Subject: Peak reverse current of a p-i-n diode under a current ramp

Dear Clara,

If the reverse current peaks when the stored charge runs out, the peak reverse current density of a p-i-n diode switched off by a linear current ramp follows from one charge balance. The six problems below derive it, invert it so that a measured peak yields a lifetime, and apply both results to your platinum-doped diode.

Conventions: the current density J is positive in the forward direction. Q is the stored excess-hole charge per unit area, τ the carrier lifetime, and a > 0 the ramp rate. J_RM is the magnitude of the peak reverse current density, hence positive.

PROBLEM 1. From continuity to charge control

The base extends from x = 0 at the p⁺ contact to x = w at the n⁺ contact. Excess holes of density p(x,t) recombine at the rate p/τ, with τ constant. The p⁺ contact passes no electron current, the n⁺ contact passes no hole current, displacement current is set to zero, and both boundaries stay in place while charge remains. Find the equation for Q.

Solution. With q the elementary charge and J_p the hole current density, continuity reads

q ∂p/∂t = −∂J_p/∂x − q p/τ.

Integrate over the base, with Q = q ∫₀ʷ p dx:

dQ/dt = J_p(0) − J_p(w) − Q/τ.

The contact conditions give J_p(0) = J and J_p(w) = 0, so

dQ/dt = J − Q/τ.

This holds for either sign of J: a forward current supplies holes at x = 0, and a reverse current removes them there. In a steady forward state at J = J_F the left side vanishes, and Q = J_F τ.

PROBLEM 2. The charge during the ramp

The diode is in that steady state until t = 0. From then on the circuit imposes J = J_F − a t. Find Q(t) while charge remains.

Solution. Multiply the charge equation by exp(t/τ) and integrate from 0 to t:

Q(t) = exp(−t/τ) [ J_F τ + ∫₀ᵗ exp(u/τ) (J_F − a u) du ].

The integral equals

exp(t/τ) [τ(J_F − a t) + aτ²] − J_F τ − aτ².

The two J_F τ terms cancel, which leaves

Q(t) = τ(J_F − a t) + aτ² [1 − exp(−t/τ)].

While J(t) is forward, the first term is the charge that a steady current J(t) would hold, and the second is the excess over it, because the charge lags behind the falling current.

PROBLEM 3. Exhaustion and the peak

Show that the charge runs out at one definite time t_s, after the current has reversed. Then find J_RM, given that the ramp continues until t_s and the reverse current decreases in magnitude from t_s on.

Solution. Differentiating Q gives

dQ/dt = −aτ [1 − exp(−t/τ)],

which is negative for t > 0. The current crosses zero at t_0 = J_F/a, when the remaining charge is

Q_0 = aτ² [1 − exp(−t_0/τ)] > 0.

The formula for Q(t) falls steadily and tends to −∞ at large t, so it has one zero, and that zero lies after t_0. Setting Q(t_s) = 0 and dividing by aτ gives

t_s = J_F/a + τ [1 − exp(−t_s/τ)].

Between t_0 and t_s the reverse current grows along the ramp. With the stated turn at t_s, its peak is J_RM = a t_s − J_F, or

J_RM = aτ [1 − exp(−t_s/τ)].

The charge equation agrees: at Q = 0 it reads dQ/dt = J = −J_RM.

PROBLEM 4. An explicit form and two bounds

Solve the implicit equation for t_s, and bound J_RM from above for slow and for fast ramps.

Solution. Put y = t_s/τ and θ = J_F/(aτ). The exhaustion condition becomes

y = 1 + θ − exp(−y).

With v = y − 1 − θ = −exp(−y), it turns into v exp(v) = −exp(−1 − θ). Since y > 0, v lies between −1 and 0. This selects the principal branch W₀ of the Lambert function, defined by W₀(z) exp(W₀(z)) = z. Therefore

t_s = τ [1 + θ + W₀(−exp(−1 − θ))],
J_RM = aτ [1 + W₀(−exp(−1 − θ))].

First bound: the exponential in the law for J_RM is positive, so J_RM < aτ. For θ → ∞ the W₀ term vanishes and J_RM/(aτ) → 1. This is the slow-ramp limit.

Second bound: the reverse current up to t_s forms a triangle of height J_RM and duration J_RM/a, so it extracts the charge J_RM²/(2a). The rest of Q_0 recombines, hence J_RM²/(2a) < Q_0. From 1 − exp(−θ) < θ it follows that Q_0 < J_F τ. Together,

J_RM < √(2 a τ J_F).

For θ → 0, y also tends to zero. Then θ = y − 1 + exp(−y) approaches y²/2, while J_RM/(aτ) approaches y. The ratio of J_RM to the second bound therefore tends to 1. This is the fast-ramp limit.

The peak follows the bound aτ for slow ramps, then bends away near the crossing of the two bounds at aτ = 2J_F and approaches √(2 a τ J_F) for fast ramps. The plot shows J_RM/J_F against aτ/J_F = 1/θ on logarithmic axes, together with both bounds; in this scaled form no other parameter has to be fixed.

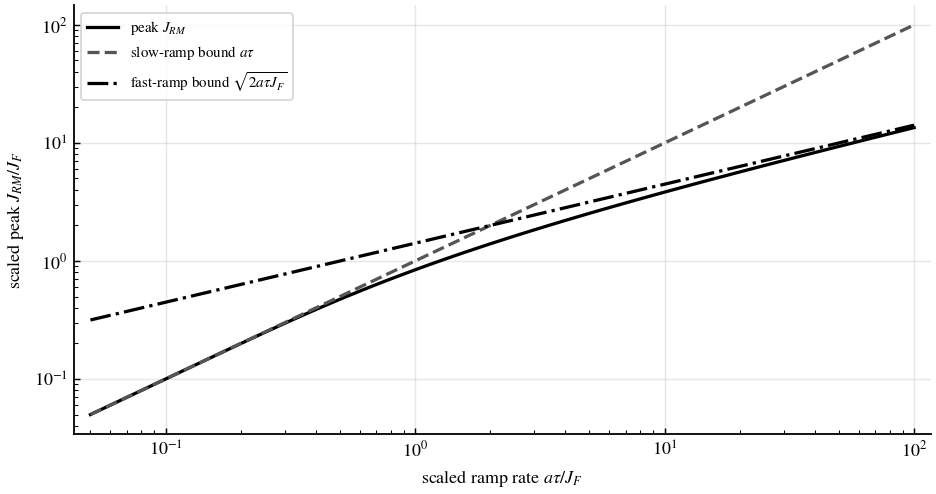

PROBLEM 5. From a measured peak to the lifetime

You measure J_F, a and J_RM. Find τ.

Solution. The ramp gives t_s = (J_F + J_RM)/a without knowledge of τ. Let z = t_s/τ and s = 1 + J_F/J_RM. Dividing the law for J_RM by a t_s gives

[1 − exp(−z)]/z = 1/s.

The left side has the derivative [(1 + z) exp(−z) − 1]/z², which is negative for z > 0 because exp(z) > 1 + z. It falls from 1 to 0, and 1/s lies between these values, so there is one positive solution.

Set v = z − s. The equation becomes v = −s exp(−z), or v exp(v) = −s exp(−s). At the positive solution s exp(−z) = z/[exp(z) − 1] < 1, so v > −1 and the principal branch applies again:

z = s + W₀(−s exp(−s)),
τ = (J_F + J_RM)/(a z).

PROBLEM 6. Your platinum-doped diode

Model the 600 V silicon diode by the premises above, with the lifetime τ = 50 ns. It carries J_F = 150 A/cm² and is switched off at a = 2 A/(cm² ns). Find the exhaustion time, the peak and the fate of the stored charge. Then find the lifetime that a made-up peak reading of 80 A/cm² would imply under the same drive.

Solution. In this model platinum enters through τ, and the voltage rating does not enter the charge equation. The drive gives

aτ = 100 A/cm²,
θ = 1.50,
t_0 = 75 ns.

Problem 4 then yields

t_s = 121 ns,
J_RM = 91.0 A/cm².

The slow-ramp bound is 100 A/cm² and the fast-ramp bound is 173 A/cm². The peak lies below both.

The charge per unit area divides as follows:

Stored at t = 0: 7.50 × 10⁻⁶ C/cm²
Left at current zero, Q_0: 3.88 × 10⁻⁶ C/cm²
Extracted by reverse current up to t_s: 2.07 × 10⁻⁶ C/cm²
Recombined between t_0 and t_s: 1.81 × 10⁻⁶ C/cm²

The last two entries add up to Q_0. Reverse current thus extracts 53.3 % of the charge left at current zero by the time of the peak.

For the reading of 80 A/cm², Problem 5 gives s = 2.88 and z = 2.68. The implied lifetime is

τ = 43.0 ns,

which is shorter than the 50 ns used for the prediction. Inserting this lifetime into the law for J_RM returns the reading.

Yours,
Martin